# The filled band behind the quantised Hall current

**Result under comment.** A uniform field $\mathbf E$ lies in the plane of a two-dimensional crystal, and there is no magnetic field. The electron charge is $-e$ with $e>0$. For a band with periodic Bloch parts $u_{\mathbf k}$, the Berry connection is $\boldsymbol{\mathcal A}=i\langle u|\nabla_{\mathbf k}u\rangle$ and the curvature is $\Omega_z=\partial_{k_x}\mathcal A_y-\partial_{k_y}\mathcal A_x$. With $j_x=\sigma_{xy}E_y$,

$$\sigma_{xy}=-\frac{e^2}{\hbar}\int\frac{d^2k}{(2\pi)^2}\,f\,\Omega_z=-\frac{e^2}{h}\,C ,\qquad C=\frac1{2\pi}\int d^2k\,\Omega_z .$$

The first equality holds for any isotropic occupation $f(\varepsilon)$ under the collision premises stated below. The second needs $f=1$ throughout the band. The comments follow that assumption, drop it, and evaluate the change for the spin sectors of a model HgTe quantum well.

## Comments on the derivation

**"The velocity gains a term $(e/\hbar)\,\mathbf E\times\boldsymbol\Omega$."** The field moves the wave vector, $\hbar\dot{\mathbf k}=-e\mathbf E$, and the state lags behind. To first order in the rate, band $n$ acquires admixtures of the other bands $m$ with amplitudes

$$a_m=\frac{i\hbar\langle u_m|\partial_t u_n\rangle}{\varepsilon_m-\varepsilon_n}.$$

The velocity operator is $\hbar^{-1}\nabla_{\mathbf k}H$, and its matrix elements follow from $\langle u_n|\partial_aH|u_m\rangle=(\varepsilon_n-\varepsilon_m)\langle\partial_au_n|u_m\rangle$. The energy denominators cancel, and completeness gives

$$\delta v_a=-i\big(\langle\partial_au_n|\partial_tu_n\rangle-\text{c.c.}\big),\qquad \delta\mathbf v=-\dot{\mathbf k}\times\boldsymbol\Omega=\frac e\hbar\,\mathbf E\times\boldsymbol\Omega .$$

Multiplying by $-e$ and summing over occupied states gives the minus sign in $\sigma_{xy}$.

**"The band is filled."** This assumption does three separate jobs.

1. It removes the ordinary current, because $\nabla_{\mathbf k}\varepsilon$ integrates to zero over a full Brillouin zone.
2. It removes the drift term of the Boltzmann equation, because $\dot{\mathbf k}\cdot\nabla_{\mathbf k}f=0$ when $f$ is constant.
3. It extends the curvature integral over a closed surface.

**"$C$ is an integer."** Cover the closed surface with two patches, each with a smooth phase choice for $u_{\mathbf k}$. On their common boundary the two choices differ by a factor $e^{i\chi}$. Stokes' theorem turns the curvature integral into the change of $\chi$ around that boundary, up to sign. Since $e^{i\chi}$ is single-valued, the change is a multiple of $2\pi$. A partly filled band supplies no such closed surface, so this argument no longer fixes the integral.

## Comments on the spin sectors

**"Each sector is a two-band problem."** The model keeps two subband states per sector and no coupling between sectors. In the first sector,

$$H=\mathbf d\cdot\boldsymbol\sigma,\qquad \mathbf d=(Ak_x,\;Ak_y,\;M-Bk^2),\qquad \varepsilon_{c,v}=\pm d .$$

Here $A>0$, while $M$ and $B$ are both negative, which is the inverted order. The curvature of the lower band is

$$\Omega_v=\frac{A^2(M+Bk^2)}{2d^3},$$

and the upper band has $\Omega_c=-\Omega_v$.

The model lives on the whole $\mathbf k$ plane instead of a Brillouin zone. The plane still closes, because $\mathbf d/d$ tends to the same vector in every direction as $k\to\infty$. Since $k\,\Omega_v$ is the derivative of $-d_z/(2d)$ with respect to $k$,

$$C=-\frac12\left[\frac{d_z}{d}\right]_{k=0}^{\infty}=\frac{\operatorname{sgn}M+\operatorname{sgn}B}{2}=-1 .$$

The first sector therefore has $\sigma_{xy}=+e^2/h$ when its lower band is full and its upper band empty.

**"Time reversal restores inertness."** Time reversal maps the first sector onto the second, with Hamiltonian $H^*(-\mathbf k)$. The energies agree, and the curvature changes sign. The charge Hall currents of the two sectors cancel, while their difference is $2e^2/h$. Inversion leaves the curvature even in $\mathbf k$. A nondegenerate band with both symmetries would need $\Omega_z$ to be odd and even at once, hence zero. In the well, the bands are doubly degenerate, and the zero appears in the sum over sectors.

## Comments on dropping the assumption

**"Now let the temperature be finite."** Some electrons occupy the upper band and leave holes in the lower one. In a neutral well the mirror-symmetric bands $\pm d$ put the chemical potential at $\mu=0$. Write $f_c$ for the occupation of the upper band; the lower one has $1-f_c$.

Collisions are assumed to act through one constant relaxation time $\tau$, without skew scattering or sideways displacement. The shift of the distribution then adds no Hall current, because $v_xv_y$ averages to zero over angle. What remains is the curvature weighted with the equilibrium occupations. Because $\Omega_c=-\Omega_v$, the weight of $\Omega_v$ is

$$(1-f_c)-f_c=1-2f_c=\tanh\frac{d}{2k_BT}.$$

An electron and a hole at the same $\mathbf k$ thus reduce the Hall conductivity by equal amounts; their effects add.

**"Choose units before expanding."** Set $x=Ak/|M|$, $t=k_BT/|M|$, $b=BM/A^2$ and $w=d/|M|$. Then

$$w^2=x^2+(1-bx^2)^2=1+(1-2b)x^2+b^2x^4 .$$

For the first sector this gives $\sigma_{xy}=(e^2/h)(1-\delta)$ with

$$\delta=\int_0^\infty dx\,\frac{x(1+bx^2)}{w^3}\,f_c,\qquad f_c=\frac1{e^{w/t}+1}.$$

**"The first correction."** Let $t\ll1$ and $0<b<1/2$, with $b$ fixed. The smallest $w$ lies at $x=0$, where $w\approx1+(1-2b)x^2/2$. Replace $f_c$ by $e^{-w/t}$ and the slowly varying factor $(1+bx^2)/w^3$ by 1. The remaining Gaussian integral gives

$$\boxed{\;\delta\simeq\frac{t\,e^{-1/t}}{1-2b}=\frac{k_BT}{|M|}\,\frac{A^2}{A^2-2BM}\,e^{-|M|/k_BT}\;}$$

The activation energy is $|M|$, half the gap $2|M|$. The factor $1/(1-2b)$ exceeds 1 because a positive $b$ flattens the band edge and so raises the number of thermal carriers.

**"The same correction, counted in carriers."** To the same order, the electron density $n$ and hole density $p$ of one sector are

$$n=p\simeq\frac{|M|\,k_BT}{2\pi(A^2-2BM)}\,e^{-|M|/k_BT},$$

and therefore

$$\delta\simeq2\pi\,|\Omega_v(0)|\,(n+p),\qquad |\Omega_v(0)|=\frac{A^2}{2M^2}.$$

Each carrier removes the curvature found at the band edge.

**"And if the well is not neutral?"** With $\mu\neq0$, the difference of the two occupations becomes

$$f_v-f_c=\frac{\sinh(d/k_BT)}{\cosh(d/k_BT)+\cosh(\mu/k_BT)} .$$

As long as $|M|-|\mu|\gg k_BT$, its departure from 1 is $2\cosh(\mu/k_BT)\,e^{-d/k_BT}$ to leading order. The boxed result is then multiplied by $\cosh(\mu/k_BT)$. Moving the chemical potential either way from midgap enlarges the correction.

## Comments on the size

**"Put in numbers."** The model well has the assumed parameters $A=$ 0.36 eV nm, $B=$ −0.7 eV nm² and $M=$ −10 meV, and an assumed relaxation time $\tau=$ 0.5 ps. These give $b=$ 0.0540, which meets the condition $b<1/2$. The table compares the boxed formula with the full integral for $\delta$. Its last column is the longitudinal conductivity of one sector, derived below.

| $T$ (K) | $\delta$, boxed formula | $\delta$, full integral | $\sigma_{xx}$ in $e^2/h$ |
|---|---|---|---|
| 10 | 8.82 × 10⁻⁷ | 7.66 × 10⁻⁷ | 1.11 × 10⁻⁵ |
| 20 | 5.84 × 10⁻⁴ | 4.53 × 10⁻⁴ | 0.00699 |
| 40 | 0.0212 | 0.0134 | 0.230 |

At all three temperatures the boxed formula lies above the full integral. At 20 K the band-edge curvature has magnitude 648 nm², and the leading-order density is $n=$ 7.17 × 10⁶ cm⁻² per sector.

**"Can the correction be bounded without expanding?"** Yes, for $0<b<1/2$. Write the integrand of $\delta$ as $2f_c$ times the weight $x(1+bx^2)/(2w^3)$. This weight is positive and integrates to $|C|=1$. Since $w\ge1$, the occupation is nowhere larger than at $x=0$, so

$$0<\delta<\frac{2}{e^{|M|/k_BT}+1}.$$

To keep $\delta$ below a chosen tolerance $\eta$, it is therefore sufficient that

$$T\le\frac{|M|}{k_B\ln(2/\eta-1)} .$$

For $\eta=$ 0.001, the model well meets this condition up to 15.3 K.

The plot below shows the bound, the boxed formula and the full integral for $\delta$ against temperature, with $A=$ 0.36 eV nm, $B=$ −0.7 eV nm² and $M=$ −10 meV held fixed. The bound reaches $\eta$ at 15.3 K, whereas the full integral reaches it only at a higher temperature, so the condition is sufficient but not necessary. The boxed formula lies between the two and separates from the full integral as the well warms.

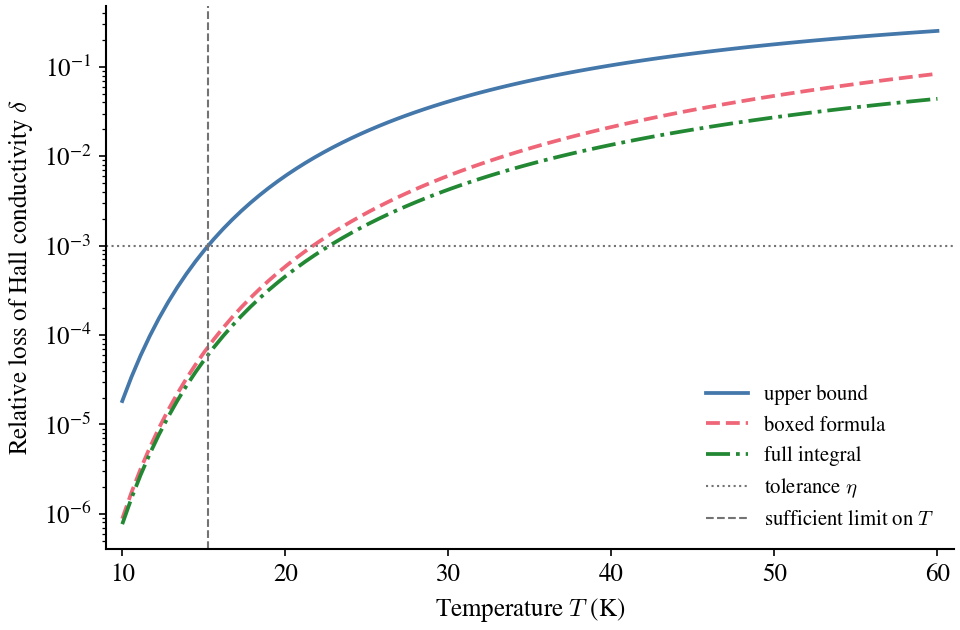

**"What else do the thermal carriers do?"** They also restore the drift term that the full band had removed. In the steady state, the Boltzmann equation gives $\delta f=(e\tau/\hbar)\,\mathbf E\cdot\nabla_{\mathbf k}f_0$ to first order in the field, where $f_0$ is the equilibrium occupation. This shift carries a current along $\mathbf E$. Adding the equal contributions of electrons and holes in one sector gives

$$\sigma_{xx}=\frac{e^2}{h}\,\frac{|M|\tau}{\hbar\,t}\int_0^\infty dx\;x\left(\frac{dw}{dx}\right)^2f_c(1-f_c)\;\simeq\;\frac{e^2}{h}\,\frac{2|M|\tau}{\hbar}\,t\,e^{-1/t}.$$

Dividing by the loss of Hall conductivity, $|\Delta\sigma_{xy}|=(e^2/h)\,\delta$, cancels the activated factor:

$$\frac{\sigma_{xx}}{|\Delta\sigma_{xy}|}\simeq\frac{2|M|\tau}{\hbar}\,(1-2b).$$

For the model well this ratio is 13.6. Here the longitudinal conductivity changes by more than the Hall conductivity when the band ceases to be full.

**"Does the cancellation between sectors survive?"** It does under the stated premises. The sectors have equal energies and, at a common chemical potential, equal occupations, so they share the same $\delta$. Their charge Hall currents still sum to zero, while the difference of their Hall conductivities falls from $2e^2/h$ to $(2e^2/h)(1-\delta)$. Time reversal protects the zero of the sum; the quantised value of the difference also needs the full lower band and the empty upper one.